## Problem

A sodium-chloride-coated tube of length $L=$ 30 cm carries trace HNO₃ at $Q=$ 16 cm³/s. The inlet concentration is $c_0=$ 10⁻¹² mol/cm³ and the diffusivity is an assumed $D=$ 0.12 cm²/s. After $t=$ 3.6 × 10⁵ s, the first $L_s=$ 10 cm has no chloride left; this section originally held $n_s=$ 2.92 × 10⁻⁶ mol. Find the penetration $P$, the ratio of outlet to inlet HNO₃ flow, at time $t$.

**Model.** The flow is laminar and fully developed, and axial diffusion is neglected. Uptake follows HNO₃ + NaCl → NaNO₃ + HCl. The wall absorbs perfectly where chloride remains and takes up nothing where it is spent. The spent length is treated as fixed while gas crosses the tube.

## Attempt (wrong)

1. The coating is a perfect sink throughout the exposure: $c(a,z)=0$ for $0<z<L$, where $a$ is the tube radius.
2. The far-field solution, with $B$ and $\lambda$ as derived below, is
$$P(L)=B\,e^{-\lambda\pi DL/Q}.$$
3. **Wrong answer:** $P=$ 0.0618.

## Symptom

With the same formula, the first section would have absorbed
$$n=c_0Qt\,[1-P(L_s)],$$
which is 3.8 × 10⁻⁶ mol. This exceeds the 2.92 × 10⁻⁶ mol of chloride it held, although each HNO₃ consumes one chloride.

## Faulty line

Line 1 is false for $0<z<L_s$ at time $t$. There the condition is $\partial c/\partial r=0$ at $r=a$.

## Mended derivation

**Spent section.** Gas enters with uniform concentration $c_0$ and meets a wall without flux, so it reaches $z=L_s$ still at $c_0$. The absorbing length is $L-L_s$.

**Absorbing section.** Set $x=r/a$ and $\mu=\pi D(z-L_s)/Q$. The velocity is $u=\dfrac{2Q}{\pi a^2}(1-x^2)$, so $u\,\partial_z c=D\,r^{-1}\partial_r(r\,\partial_r c)$ becomes
$$2(1-x^2)\frac{\partial c}{\partial\mu}=\frac1x\frac{\partial}{\partial x}\left(x\frac{\partial c}{\partial x}\right).$$

The radius has cancelled. Substituting $c=R(x)e^{-\lambda\mu}$ gives
$$(xR')'+2\lambda x(1-x^2)R=0,\qquad R(1)=0.$$

With $\beta=\sqrt{2\lambda}$, the solution regular on the axis is
$$R=e^{-\beta x^2/2}\,{}_1F_1\!\left(\tfrac12-\tfrac{\beta}{4};1;\beta x^2\right).$$

The lowest root of $R(1)=0$ gives $\lambda=$ 3.657.

The modes are orthogonal with weight $x(1-x^2)$. Projecting the uniform inlet onto the lowest mode and averaging over the flow gives
$$B=\frac{4\left[\int_0^1x(1-x^2)R\,dx\right]^2}{\int_0^1x(1-x^2)R^2\,dx},$$
so $B=$ 0.819. Keeping this slowest-decaying mode gives the far-field result
$$\boxed{P=B\exp\left[-\lambda\frac{\pi D(L-L_s)}{Q}\right]}$$

**Correct answer:** $P=$ 0.146.

At fixed $Q$, $D$, $L$ and $L_s$, this value is independent of tube diameter.

The plot below shows $P$ against the spent length at fixed $L=$ 30 cm, $Q=$ 16 cm³/s and $D=$ 0.12 cm²/s, from the far-field formula and from a numerical solution that also includes faster-decaying modes. Penetration starts at the perfect-sink value and rises ever more steeply as the chloride is used up. The two curves separate only when little absorbing length remains: the numerical solution approaches 1, while the far-field formula ends at $B=$ 0.819.

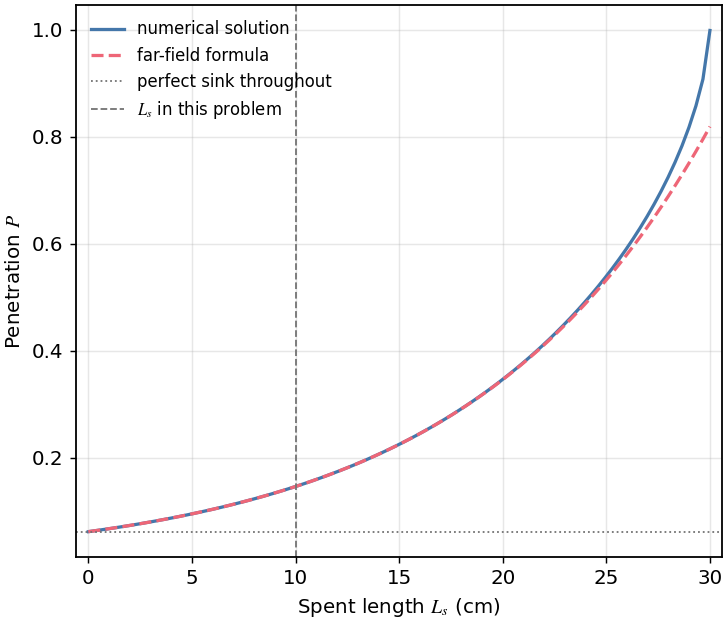

## Size of the error

The true-to-wrong ratio is
$$\frac{P_{\text{true}}}{P_{\text{wrong}}}=e^{\lambda\pi DL_s/Q},$$
which equals 2.37. The perfect-sink attempt therefore understates the model's penetration by 57.8 %.